Lift of the phase mode to the plasma frequency

1. Conventions and the statement

Take a superconductor at zero temperature. Its electrons have charge −e and mass m, and move on a fixed neutralising background of constant relative permittivity ε. Units are SI. The order parameter is Δ exp(iθ), with Δ real and positive.

Densities are counted per volume in the bulk, per area in a film or layer, and per length in a wire. The electron density is n, and the superfluid density n_s also counts electrons, not pairs. The compressibility is κ = ∂n/∂μ, where the chemical potential μ excludes the electrostatic energy.

Disturbances are small and vary as exp(iq·r − iωt). Fields are electrostatic: the speed of light is taken as infinite and the vector potential as zero. A density wave δn then gives each electron the potential energy V(q)δn, where V(q) is the Fourier transform of the Coulomb repulsion.

We shall show twice that the phase oscillates at the frequency given by

ω² = D(q)[1/κ + V(q)],   (1)

where the stiffness factor of an isotropic system is D(q) = n_s q²/m. At each "Predict", stop and answer before reading on.

2. Route A: phase and density as conjugate variables

Step A1. The energy

A pair has mass 2m, so a phase gradient means a superfluid velocity v_s = ħ∇θ/(2m). The flow carries the energy density n_s m v_s²/2 = ħ²n_s(∇θ)²/(8m).

A change δn of the density costs δn²/(2κ) per unit size. The linear term μδn drops out, because δn integrates to zero.

Predict: the Coulomb energy is quadratic in δn. Which of these two terms does it join?

It joins the compression term. In Fourier components the Coulomb energy is half the sum of V(q)|δn_q|², so the energy per unit size is

H = Σ_q { (ħ²/8) D(q)|θ_q|² + ½[1/κ + V(q)]|δn_q|² },   (2)

with D(q) = n_s q²/m. The interaction has replaced 1/κ by 1/κ + V(q) and has left the phase term unchanged.

Step A2. The motion

The pair density δn/2 and ħθ are canonically conjugate. With the sign fixed by the Josephson relation, Hamilton's equations are

∂δn/∂t = (2/ħ) δH/δθ,   ħ ∂θ/∂t = −2 δH/δn.

Inserting (2) gives

∂δn_q/∂t = (ħ/2) D(q) θ_q,
∂θ_q/∂t = −(2/ħ)[1/κ + V(q)] δn_q.   (3)

The first line is the continuity equation ∂δn/∂t + ∇·(n_s v_s) = 0. The second says that the phase turns at a rate set by the change of the electrochemical potential of a pair.

Predict: eliminate θ. Does ħ survive?

Differentiate the first line in time and insert the second. The factors ħ/2 and 2/ħ cancel, leaving

∂²δn_q/∂t² = −D(q)[1/κ + V(q)] δn_q.

This is an oscillator with the frequency (1). For V = 0 it describes sound, ω = c₀q, with c₀² = n_s/(mκ).

In a clean system with Galilean invariance, setting the whole ground state in motion at velocity v_s costs n m v_s²/2. Comparison with step A1 then gives n_s = n.

Step A3. A stack of layers

Let superconducting planes lie a distance a apart along z, the c axis, and count densities per layer. Neighbouring planes l and l + 1 have the Josephson energy E_J[1 − cos(θ_(l+1) − θ_l)] per area. The corresponding critical current density is j_c = 2eE_J/ħ.

Predict: what replaces q² for a wave that runs across the planes?

For small phase differences the energy is E_J(θ_(l+1) − θ_l)²/2. A wave has |exp(iq_z a) − 1|² = 4 sin²(q_z a/2). Matching to the form (2), with q∥ the wave number in the planes, gives

D(q) = n_s q∥²/m + (16E_J/ħ²) sin²(q_z a/2).   (4)

Step A2 did not use the form of D, so (1) holds for the stack too.

3. Route B: the density response of the BCS state

This route uses neither the energy (2) nor the equations (3). It computes how the quasiparticles respond to a potential and looks for a pole.

Step B1. The ground state

Take a clean band ξ = ħ²k²/(2m) − μ in d dimensions, with a contact attraction of strength g. In this section Σ means a sum over k divided by the size of the system. Assume weak coupling: the density of states N, counting both spins, and the speed v_F keep their Fermi-surface values in all sums.

In the Nambu basis (electron k↑, hole −k↓) the mean-field Hamiltonian is ξτ₃ + Δτ₁. The τ are Pauli matrices, and τ₃ measures the density. Write ξ = E cos α and Δ = E sin α, with E = √(ξ² + Δ²). The eigenvectors are

(cos(α/2), sin(α/2)) at energy +E,
(−sin(α/2), cos(α/2)) at energy −E,

and the lower one is filled.

Self-consistency requires the coefficient of τ₁ or τ₂ in the Hamiltonian to equal −g/2 times the expectation value of the same matrix per unit size. The filled state has ⟨τ₁⟩ = −Δ/E, so the gap equation is

2/g = Σ 1/E.   (5)

Step B2. Coherence factors

Add a potential energy U and a small phase θ. The perturbation is Uτ₃ + Yτ₂, with Y = −Δθ. It lifts a filled state at k to an empty state at k + q. Mark quantities at k + q by a prime and define

W = E + E′,   η = ξ′ − ξ,   u = ħω.

Multiplying out the eigenvectors gives the matrix elements of τ₃, τ₂ and τ₁:

M₃ = −S, with S = sin[(α + α′)/2],
M₂ = −iC, with C = cos[(α − α′)/2],
M₁ = cos[(α + α′)/2].

Predict: τ₁ changes the magnitude of the gap. Must we keep it?

Reverse the signs of ξ and ξ′, which sends each angle α to π − α. Then M₁ changes sign, while S, C and W do not. Under our premise the sums are symmetric in this reversal, so every sum that couples τ₁ to τ₂ or τ₃ vanishes. The magnitude decouples.

The addition theorems turn the remaining coherence factors into

S² = [4Δ² + η² − (E′ − E)²]/(4EE′),
C² = (W² − η²)/(4EE′),
SC = ΔW/(2EE′).   (6)

Step B3. Linear response

First-order time-dependent perturbation theory gives the response of ⟨τ_i⟩ to a field coupled to τ_j as

Π_ij = Σ [ M_i* M_j/(u − W) − M_i M_j*/(u + W) ],

where u has an infinitesimal positive imaginary part. Bringing the two terms over one denominator gives

Π₃₃ = −Σ 2WS²/(W² − u²),
Π₂₂ = −Σ 2WC²/(W² − u²),
Π₃₂ = −Π₂₃ = −i Σ 2uSC/(W² − u²).

Introduce the weight f = W/[EE′(W² − u²)] and three sums:

A = Σ f,   B = Σ fη²,   G = ½ Σ f[η² − (E′ − E)²].

With (6), Π₃₃ = −2Δ²A − G and Π₃₂ = −iuΔA, while Π₂₂ = −½ Σ f(W² − η²).

Now average the gap equation (5) over k and k + q. It becomes 2/g = Σ W/(2EE′) = ½ Σ f(W² − u²). Hence

2/g + Π₂₂ = (B − u²A)/2.

The coupling g has gone. The sums A, B and G converge, so the cutoff of the attraction can be sent to infinity at fixed Δ.

Predict: with the phase frozen, the density response would be Π₃₃, which equals −2Δ²A at q = 0. Can a uniform potential change the density?

It cannot, because the number of electrons is conserved. The phase must move and cancel this term. Its self-consistency condition is Y = −(g/2)(Π₂₃U + Π₂₂Y), with the solution

Y = −Π₂₃U/(2/g + Π₂₂) = 2iuΔAU/(u²A − B).

Insert this in δn = Π₃₃U + Π₃₂Y and write δn = χ₀U. Then

χ₀ = −2Δ²A − G + 2Δ²u²A²/(u²A − B)
   = −G + 2Δ²AB/(u²A − B).   (7)

At q = 0 both B and G vanish, so χ₀ = 0 as required. There Y = 2iΔU/u, which is the same as ħ ∂θ/∂t = −2U. The Josephson relation has come out as a result.

Step B4. Long waves

Let |η| ≪ Δ, and keep u away from the pair-breaking threshold 2Δ. To leading order E′ − E = ηξ/E and f = 2/[E(4E² − u²)]. The sum Σ becomes (N/2)∫dξ over the whole real axis, times an average over the Fermi surface. Call the average of η² by the name s². Then

A = N ∫ dξ/[E(4E² − u²)],
B = s²A,
G = N s²J/2, with J = ∫ Δ² dξ/[E³(4E² − u²)].

Predict: A and J both depend on u/Δ. Will the leading term of χ₀ depend on it?

Form the combination 2Δ²A − Nu²J/2. Its integrand contains 4E² − u² in the numerator, which cancels the denominator:

2Δ²A − Nu²J/2 = (N/2) ∫ Δ² dξ/E³ = N.

Use this to eliminate A from (7). The result is

χ₀ = N s²(1 + s²J/2)/(u² − s²).

The term s²J is of relative order q², like the terms already dropped. To leading order the gap has therefore disappeared:

χ₀ = N s²/(ħ²ω² − s²).   (8)

At ω = 0 this gives δn = −NU. A static potential U shifts the local chemical potential by −U, so N = κ.

For the parabolic band, η = ħv·q with v the velocity on the Fermi surface, and s² = ħ²v_F²q²/d. Since n is proportional to μ^(d/2), we have κ = nd/(mv_F²). Thus κs²/ħ² = nq²/m. Defining D = κs²/ħ² in this route, we obtain

χ₀ = D/(ω² − D/κ),   D = nq²/m.   (9)

Step B5. The Coulomb field

In the random-phase approximation the electrons respond to the external potential plus the potential of their own density wave, U = U_ext + Vδn.

Predict: does the pole of χ₀ survive beside a new one?

Solving δn = χ₀(U_ext + Vδn) gives

δn/U_ext = 1/(1/χ₀ − V) = D/{ω² − D[1/κ + V(q)]}.   (10)

There is a single pole in ω². The sound pole has moved to the frequency (1), with n_s = n.

Step B6. The stack

Take two-dimensional planes with κ = m/(πħ²) each. Add a hopping term −2t cos(k_z a) to ξ, where t ≪ Δ now denotes the hopping energy. Then

η = ħv·q∥ + 4t sin(q_z a/2) sin(k_z a + q_z a/2).

The second term is small against Δ for every q_z, so step B4 applies. In the average over k_z and the direction of v, the cross term vanishes:

s² = ħ²v_F²q∥²/2 + 8t² sin²(q_z a/2).

Therefore D = κs²/ħ² has the form (4), with n_s = n and

E_J = κt²/2.   (11)

4. What the geometry does

Predict: D vanishes as q². How fast must V grow at small q for the frequency to stay finite?

It must grow as 1/q². Poisson's equation decides whether it does.

Bulk. Here V = e²/(ε₀εq²), and (1) becomes

ω² = ω_p² + c₀²q²,   ω_p² = n_s e²/(ε₀εm).

For a clean system with ε = 1 this is ω_p² = ne²/(ε₀m). The phase mode starts at the plasma frequency, which does not contain Δ.

Film. A density wave on a sheet produces, at a distance z, the potential energy e²δn exp(−q|z|)/(2ε₀εq). On the sheet itself V = e²/(2ε₀εq), so

ω² = n_s e²q/(2ε₀εm) + c₀²q².

For q ≪ κe²/(2ε₀ε) the first term dominates and ω is proportional to √q.

Predict: put a perfectly conducting gate at a distance h from the film, with the same dielectric everywhere above the gate. Which power of q results?

Gated film. The image charge lies at a distance 2h and has the opposite sign, so

V = e²[1 − exp(−2qh)]/(2ε₀εq).

For qh ≪ 1 this tends to the constant e²h/(ε₀ε). The mode is linear, ω = v_g q, with

v_g² = c₀²[1 + κe²h/(ε₀ε)].

Wire. Let the charge be spread evenly around a thin tube of radius R. A wave on a line produces e²δn K₀(qr)/(2πε₀ε) at a distance r, and averaging around the tube gives

V = e² I₀(qR)K₀(qR)/(2πε₀ε),

where I₀ and K₀ are modified Bessel functions. For qR ≪ 1, with γ for Euler's constant,

ω² = (n_s q²/m) { 1/κ + e²[ln(2/(qR)) − γ]/(2πε₀ε) }.

The mode is nearly linear: its phase velocity grows as the square root of a logarithm when q decreases.

Stack. Add the sheet potentials of all planes, each with its phase factor exp(−iq_z a l). The two geometric series sum to

V = [e²/(2ε₀εq∥)] sinh(q∥a)/[cosh(q∥a) − cos(q_z a)].   (12)

Predict: for a wave along the c axis, the factor D in (4) vanishes as q_z goes to zero. Does the frequency vanish too?

At q∥ = 0, (12) becomes e²a/[4ε₀ε sin²(q_z a/2)]. The squared sines cancel in the product DV, and

ω² = ω_J²[1 + 4β sin²(q_z a/2)],   (13)

ω_J² = 4e²aE_J/(ħ²ε₀ε) = 2e a j_c/(ħε₀ε),   β = ε₀ε/(e²aκ).

This is the c-axis Josephson plasmon. Its frequency at long wavelength is set by the critical current and the capacitance per area ε₀ε/a. The compressibility enters through the dispersion.

For a general direction with qa ≪ 1, (12) tends to e²/(ε₀εaq²). Let φ be the angle between q and the c axis. As q goes to zero, (1) and (4) give

ω² = ω_J² cos²φ + ω_ab² sin²φ,   ω_ab² = n_s e²/(ε₀εma).   (14)

The limiting frequency depends on the direction of approach: the plasmon is anisotropic.

5. A model stack in numbers

All parameters here are assumed, and the results belong to the model. Take a spacing a = 0.7 nm, a permittivity ε = 25, a mass of 3 electron masses, a density n = 5 × 10¹⁴ cm⁻² per layer, a gap Δ = 20 meV and a hopping t = 1 meV.

The Fermi energy is n/κ = 399 meV, so the weak-coupling parameter is Δ/μ = 0.050. Along the c axis the expansion parameter s²/Δ² is at most 8t²/Δ² = 0.020.

Equation (11) gives j_c = 3.05 × 10⁵ A/cm², and β = 0.157. Combining (11) and (13) gives ħω_J = t√(2/β) = 3.56 meV, a frequency ω_J/(2π) of 0.862 THz.

Without the Coulomb interaction, the c-axis branch would run from zero to √8 t = 2.83 meV at q_z = π/a. With it, the branch runs from 3.56 meV to 4.55 meV. The whole branch lies below the threshold 2Δ = 40 meV, so one quantum cannot break a pair.

The cancellation of the squared sines that leads to (13) is what lifts this branch, as the plot of ħω against q_z shows for q∥ = 0, t = 1 meV and β = 0.157. The neutral mode rises linearly from zero, while the charged mode starts flat at ħω_J = 3.56 meV. The two curves come closer towards q_z = π/a, because the interaction adds the same constant ω_J² to ω² at every q_z.

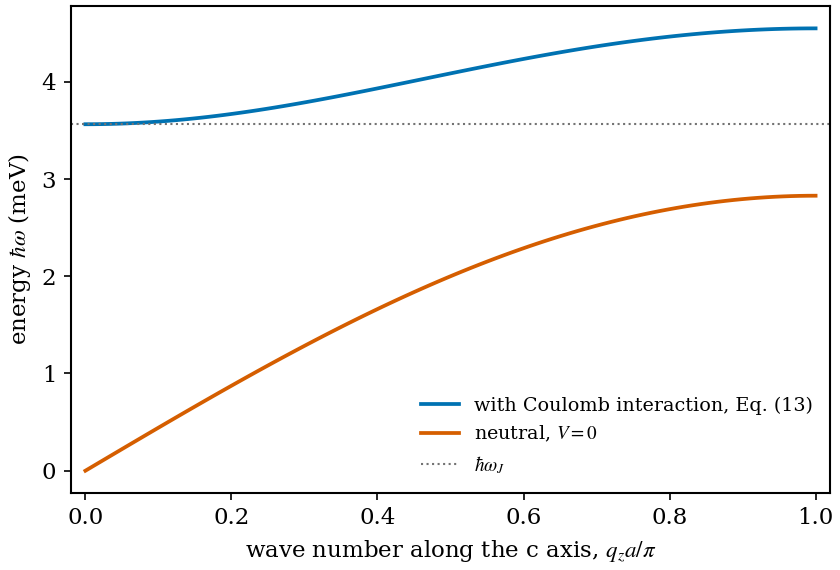

Predict: does the mode stay below the threshold when q is tilted towards the planes?

It does not. The in-plane value is ħω_ab = 362 meV, which is 102 times ħω_J. Expression (14) passes 2Δ at a tilt of 6.3 degrees.

Finally, place one such layer above a gate, in an oxide with assumed ε = 4 and assumed h = 5 nm. The neutral speed is c₀ = 1.53 × 10⁵ m/s. The Coulomb interaction raises it to v_g = 2.58 × 10⁶ m/s, and the frequency still vanishes at q = 0.

6. What each route assumes

Both routes assume zero temperature, small amplitudes, a fixed background of constant permittivity and electrostatic fields. Both treat the Coulomb interaction through the mean potential V(q)δn. The geometry enters through D(q) and V(q).

Route A assumes that phase and density are the sole degrees of freedom, that they are conjugate, and that the energy apart from its Coulomb part is local, with constants n_s, κ and E_J independent of frequency. This means that the quasiparticles follow adiabatically, which we take as the premise ħω ≪ 2Δ, at long wavelengths in the planes. The route needs no pairing mechanism and no band model. In return, n_s, κ and E_J are inputs, and n_s = n needs the further premise of Galilean invariance.

Route B assumes a clean band, an isotropic gap from a contact attraction, weak coupling, and time-dependent mean-field theory for both the gap and the potential. It expands in |η| ≪ Δ, away from the threshold ħω = 2Δ. Within these premises it derives the Josephson relation, κ = N, n_s = n and E_J = κt²/2.

Route B does not assume that ħω is small against Δ, because the cancellation in step B4 holds on both sides of the threshold. It therefore gives the limits ω_p and (14) also when they lie above 2Δ, as ω_ab does in the model stack.

The term D/κ needs more. The relative corrections of order q² dropped from (8) shift ω² at order q² when the mode has a finite limiting frequency, and this is the order of D/κ itself. For ħω ≪ Δ those corrections are of relative size s²/Δ². They then shift ħ²ω² by an amount of order (ħω/Δ)²s², which is small against ħ²D/κ = s². In this range both routes give both terms of (1).